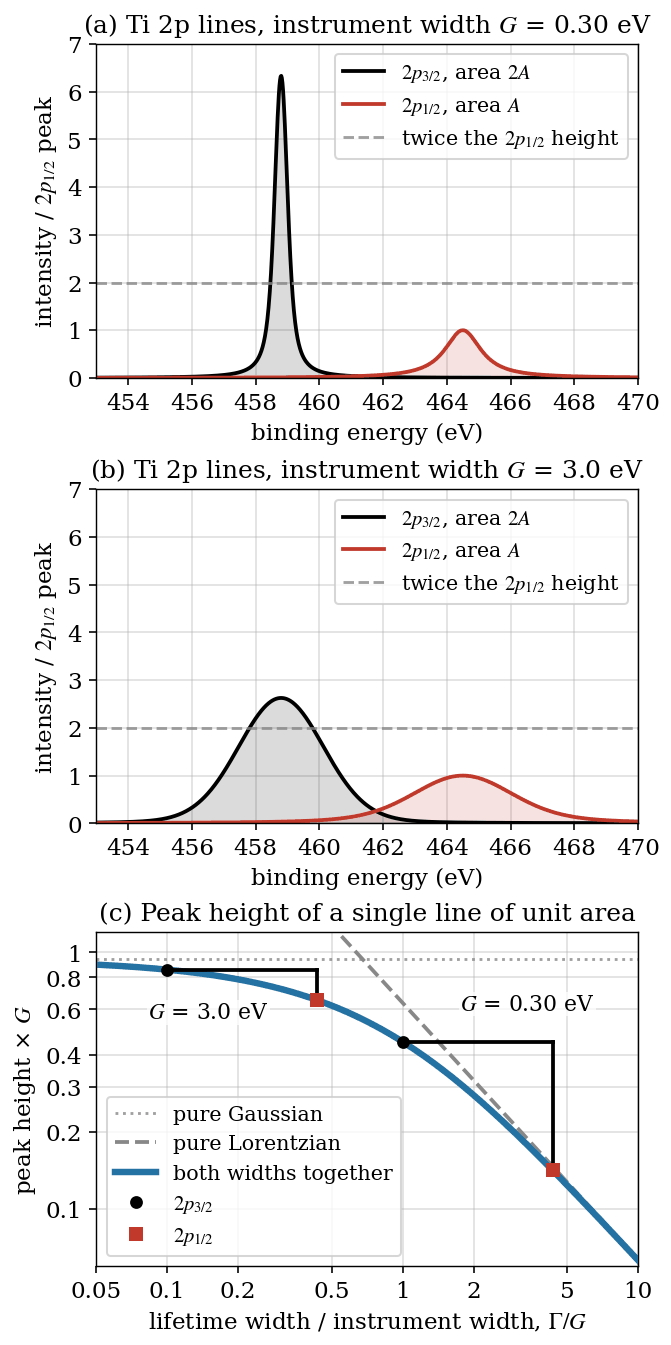

How tall would the Ti $2p_{3/2}$ peak be, relative to $2p_{1/2}$, at an instrument width of $G=0.60$ eV, which neither spectrum shows?

The lines are modelled as Lorentzians of lifetime width $\Gamma$, broadened by a common Gaussian of width $G$. The lifetime widths are plausible inputs for titanium dioxide, not measurements. In (c), the right-hand markers give them: $\Gamma=G\times(\Gamma/G)\approx0.30$ and $1.3$ eV.

At $G=0.60$ eV the lines therefore sit at $\Gamma/G\approx0.50$ and $2.2$. There the blue curve reads $0.62\pm0.02$ and $0.26\pm0.01$. With areas 2:1, and neglecting overlap and background,

$$R\approx2\times\frac{0.62}{0.26}\approx4.8\pm0.2,$$

combining the reading errors in quadrature.

Changing $G$ slides the black step along the curve without changing its horizontal length, because the ratio of the two $\Gamma$ values is fixed on a logarithmic axis. Only the drop changes. Where the curve is flat, $R$ tends to 2; where it follows the dashed line, $R$ tends to $2\times1.3/0.30\approx8.7$. Test the rule on the right-hand step: twice its height ratio should match the black summit in (a).

Now slide the step until its left end stands at 0.2. Which $G$ is that, and what is $R$? (1.5 eV; about 3.2.)